# Quadrature edge correction of an ideal thin conducting mask

The Kirchhoff model sets the field behind a mask to 1 in the openings and 0 on the absorber. For a thin, perfectly conducting edge at normal incidence, the leading correction at small diffraction angles is a line source on the edge, in phase quadrature with the transmitted wave. It is equivalent to moving the edge by the imaginary distance $\pm i\lambda/4\pi$. This page derives the correction from one cylindrical mode and compares it with Sommerfeld's half-plane solution.

## Model and conventions

A perfectly conducting sheet of zero thickness covers $z=0$, $x<0$, so its edge is the $y$ axis. A uniform lossless medium of index $n$ fills both sides. The wavelength in the medium is $\lambda=\lambda_0/n$, where $\lambda_0$ is the vacuum wavelength, and $k=2\pi/\lambda$.

The time factor is $e^{-i\omega t}$, and the incident wave $e^{ikz}$ arrives from $z<0$. We give $k$ a small positive imaginary part to make the integrals converge and remove it afterwards. Square roots take their principal values.

Nothing depends on $y$, so Maxwell's equations split into two scalar problems, each obeying $(\nabla^2+k^2)u=0$:

- **E case:** $u=E_y$, with $u=0$ on the metal.
- **H case:** $u=H_y$, with $\partial_z u=0$ on the metal.

Each field is normalised to its own incident amplitude. The label $P$ stands for either case; upper signs belong to E and lower signs to H. The scattered field is outgoing, and the field energy near the edge is finite.

Polar coordinates are $x=r\sin\theta$, $z=r\cos\theta$, so positive $\theta$ points towards the open side. The angle $\varphi=\theta+\pi/2$ runs from $0$ on the shadowed face of the metal to $2\pi$ on the lit face.

## One mode describes the edge

Take the slope $w=\partial_x u$ as the unknown. The incident wave does not depend on $x$, so $w$ is purely outgoing. Because $x$ runs along the sheet, $w$ obeys the same wave equation and boundary condition as $u$. Separation of variables gives its modes in terms of Hankel functions:

$$
\text{E: } H^{(1)}_{m/2}(kr)\sin\frac{m\varphi}{2},\quad m\ge1;
\qquad
\text{H: } H^{(1)}_{m/2}(kr)\cos\frac{m\varphi}{2},\quad m\ge0,
$$

with integer $m$. Finite energy requires $w$ to be square integrable near the edge. For $m\ge1$ a mode grows as $r^{-m/2}$ at small $r$, and $\int_0 r^{-m}\,r\,dr$ diverges for $m\ge2$. The modes are orthogonal in $\varphi$, so these divergences cannot cancel one another.

The H mode with $m=0$ is even in $z$. Currents in the plane $z=0$ radiate a tangential magnetic field that is odd in $z$, so this mode is absent too.

One mode, $m=1$, remains for each polarisation. Since $H^{(1)}_{1/2}(kr)\propto e^{ikr}/\sqrt r$,

$$
w_E=A\,\frac{e^{ikr}}{\sqrt r}\sin\frac{\varphi}{2},
\qquad
w_H=A\,\frac{e^{ikr}}{\sqrt r}\cos\frac{\varphi}{2}. \tag{1}
$$

On the exit plane $z=0^+$, the metal lies at $\varphi=0$ and the opening at $\varphi=\pi$. With $\Theta$ the unit step,

$$
w_E(x)=A\,\Theta(x)\,\frac{e^{ikx}}{\sqrt x},
\qquad
w_H(x)=w_E(-x).
$$

The E field therefore varies in the opening, and the H field varies behind the metal. Both rise from 0 deep in the shadow to 1 far into the opening, so $\int w\,dx=1$. The integral $\int_0^\infty x^{-1/2}e^{ikx}dx=\sqrt{\pi/(-ik)}$ then fixes the same coefficient for both:

$$
A=\sqrt{-ik/\pi}.
$$

Integrating the slopes gives the exit fields,

$$
u_E=\Theta(x)\,\operatorname{erf}\sqrt{-ikx},
\qquad
u_H=1-\Theta(-x)\,\operatorname{erf}\sqrt{-ik|x|}.
$$

## The imaginary edge position

A Kirchhoff step at $x_0$ has the slope $\delta(x-x_0)$, whose centroid is $x_0$. We define the position of the conducting edge in the same way, as $x_P=\int x\,w_P\,dx$. Using $\int_0^\infty x^{1/2}e^{ikx}dx=\tfrac12\sqrt\pi\,(-ik)^{-3/2}$ and the mirror relation between the two slopes,

$$
\boxed{\,x_{E,H}=\pm\frac{i}{2k}=\pm\,i\,\frac{\lambda}{4\pi}\,} \tag{2}
$$

The centroid controls the diffraction at small angles. Define the exit spectrum $U(q)=\int u(x,0^+)\,e^{-iqx}dx$, and let $W$ be the same transform of $w$, so that $U=W/(iq)$ for $q\ne0$. For $|s|<1$, where $s=q/k$, the component $q$ travels at the angle given by $\sin\theta=s$.

The transform is the normalisation integral with $k$ replaced by $k\mp q$:

$$
W_{E,H}=\frac{1}{\sqrt{1\mp s}}=1\pm\frac s2+\frac38s^2+O(s^3). \tag{3}
$$

The Kirchhoff step at the origin has $W=1$, so $W_P$ is the ratio of the diffracted amplitude to its Kirchhoff value. A step displaced to $x_P$ has

$$
W=e^{-iqx_P}=e^{\pm s/2}=1\pm\frac s2+\frac18s^2+O(s^3).
$$

It agrees with (3) through first order in $s$ and differs at second order. Dividing (3) by $iq$ gives

$$
U_P=\frac{1}{iq}-x_P+O(q),
\qquad
u_P(x,0^+)\simeq\Theta(x)\mp i\,\frac{\lambda}{4\pi}\,\delta(x), \tag{4}
$$

where $\simeq$ means that the spectra agree up to terms that vanish as $q\to0$. The second term is the edge line source. Its factor $\mp i$ puts it in quadrature with the transmitted wave.

## Comparison with Sommerfeld's solution

At normal incidence, Sommerfeld's solution for the whole plane is

$$
u_{E,H}=\tfrac12e^{ikz}\operatorname{erfc}(-a)\mp\tfrac12e^{-ikz}\operatorname{erfc}(b), \tag{5}
$$

$$
a=\sqrt{-2ikr}\,\sin\frac\theta2,\qquad b=\sqrt{-2ikr}\,\cos\frac\theta2 .
$$

To differentiate it, use $ikz-a^2=-ikz-b^2=ikr$, together with $\partial_xa=b/2r$ and $\partial_xb=a/2r$. The result is

$$
\partial_xu_{E,H}=\sqrt{\frac{-ik}{2\pi r}}\;e^{ikr}\left(\cos\frac\theta2\pm\sin\frac\theta2\right),
$$

which is (1) with $\varphi=\theta+\pi/2$. Both fields vanish deep in the shadow, so the one-mode model reproduces (5) throughout the transmitted region.

For the far field, fix $0<|\theta|<\pi/2$ and let $kr\to\infty$. For $\operatorname{Re}\zeta>0$ and large $|\zeta|$, $\operatorname{erfc}\zeta\sim e^{-\zeta^2}/(\zeta\sqrt\pi)$, while $\operatorname{erfc}(-\zeta)=2-\operatorname{erfc}\zeta$. Equation (5) then becomes the geometrical wave $\Theta(\theta)e^{ikz}$ plus the diffracted wave

$$
-\frac{e^{i(kr+\pi/4)}}{\sqrt{2\pi kr}}\,D_P(\theta),
\qquad
D_{E,H}=\frac{1}{2\sin(\theta/2)}\pm\frac{1}{2\cos(\theta/2)}=W_{E,H}\cot\theta .
$$

The last form follows from $\sqrt{1\mp\sin\theta}=\cos(\theta/2)\mp\sin(\theta/2)$. At small angles,

$$
D_{E,H}=\cot\theta\pm\tfrac12+O(\theta).
$$

The term $\cot\theta$ is the Kirchhoff edge wave, $W=1$. The constant $\pm\tfrac12$ equals $-ikx_P$ and is the forward radiation of the line source in (4).

## Averaging over polarisation

Since $x_E+x_H=0$, the line source cancels in the mean of the two scalar amplitudes:

$$
\overline W=\frac{W_E+W_H}{2}=1+\frac38s^2+O(s^4).
$$

Unpolarised light is an incoherent mixture of the two cases, so its diffracted intensity relative to the Kirchhoff value is

$$
\frac{|W_E|^2+|W_H|^2}{2}=\frac{1}{1-s^2}.
$$

Both averages lack a term linear in $s$, and both retain a quadratic one.

The quadrature also affects the image of a single polarisation. Take a coherent scalar image at unit magnification through a real, even pupil that passes small $s$. The step becomes a real function $S(x)$, and (4) becomes $S-x_PS'$. For a real displacement $x_0$, the intensity would contain the linear term $-2x_0SS'$. For the imaginary $x_P$ that term is zero, so this image has no edge shift at first order.

## Numbers for an immersed edge

Take $\lambda_0$ = 193 nm and a model medium standing for water, with an assumed real index $n$ = 1.44. The model's wavelength is then $\lambda$ = 134.0 nm, and its imaginary displacement has the size $\lambda/4\pi$ = 10.67 nm.

The table compares (3) with the line-source values $1\pm s/2$. Its last column is the displacement inferred from the polarisation difference at a finite angle,

$$
\ell(s)=\frac{W_E-W_H}{2ks}=\frac{\lambda}{4\pi}\left[1+\frac58s^2+O(s^4)\right].
$$

| $s$ | $\theta$ (degrees) | $W_E$ | $1+s/2$ | $W_H$ | $1-s/2$ | $\overline W$ | $\ell$ (nm) |
|---|---|---|---|---|---|---|---|
| 0.05 | 2.9 | 1.0260 | 1.0250 | 0.9759 | 0.9750 | 1.0009 | 10.68 |
| 0.1 | 5.7 | 1.0541 | 1.0500 | 0.9535 | 0.9500 | 1.0038 | 10.73 |
| 0.2 | 11.5 | 1.1180 | 1.1000 | 0.9129 | 0.9000 | 1.0155 | 10.94 |
| 0.4 | 23.6 | 1.2910 | 1.2000 | 0.8452 | 0.8000 | 1.0681 | 11.89 |

At $s$ = 0.1, the E amplitude lies 5.41 % above the Kirchhoff value and the H amplitude 4.65 % below it. Their mean differs from it by 0.378 %, less than a tenth of either deviation. Reversing the sign of $s$ exchanges the E and H columns.

The amplitude ratio $W_P$ of (3), which depends on neither $\lambda_0$ nor $n$ at a given $s$, is plotted against $s$ for both polarisations, together with their mean and the line-source values $1\pm s/2$. The exact curves leave the Kirchhoff value 1 with opposite slopes, tangent to the two straight lines, and lie increasingly above them as $s$ grows. Their mean starts flat and rises only through the even terms that they share, beginning with $\tfrac38s^2$.

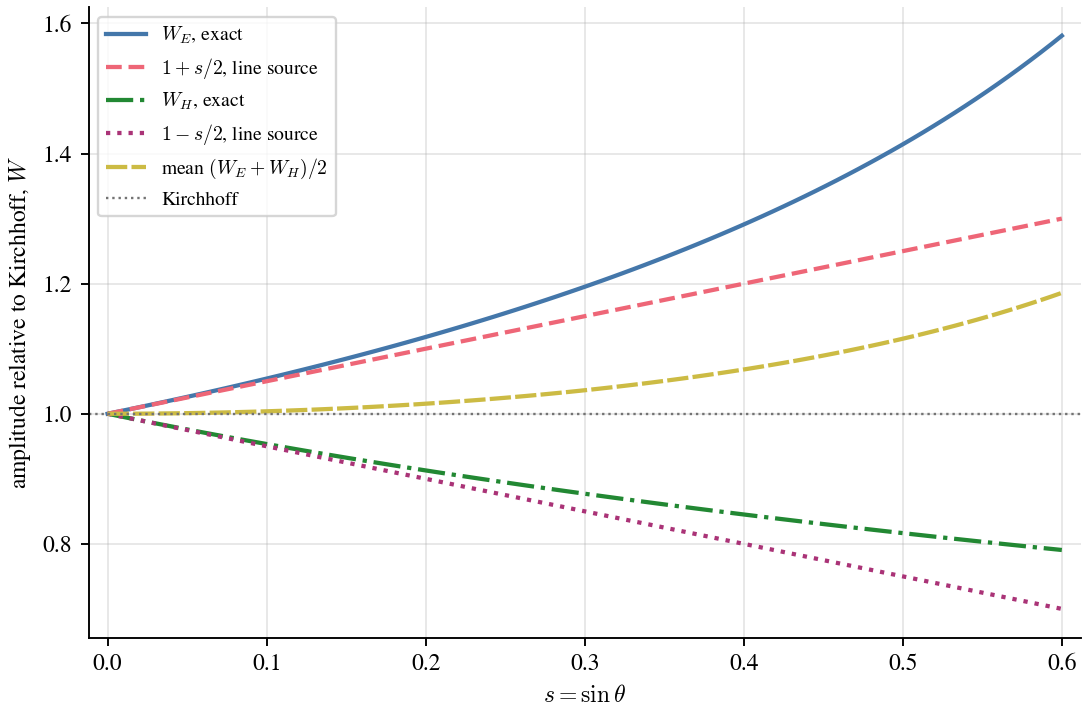

Equations (1) to (3) hold for a single straight edge of a perfect conductor of zero thickness, lit at normal incidence, with the same uniform medium on both sides. The line-source form (4) adds the premise $|s|\ll1$.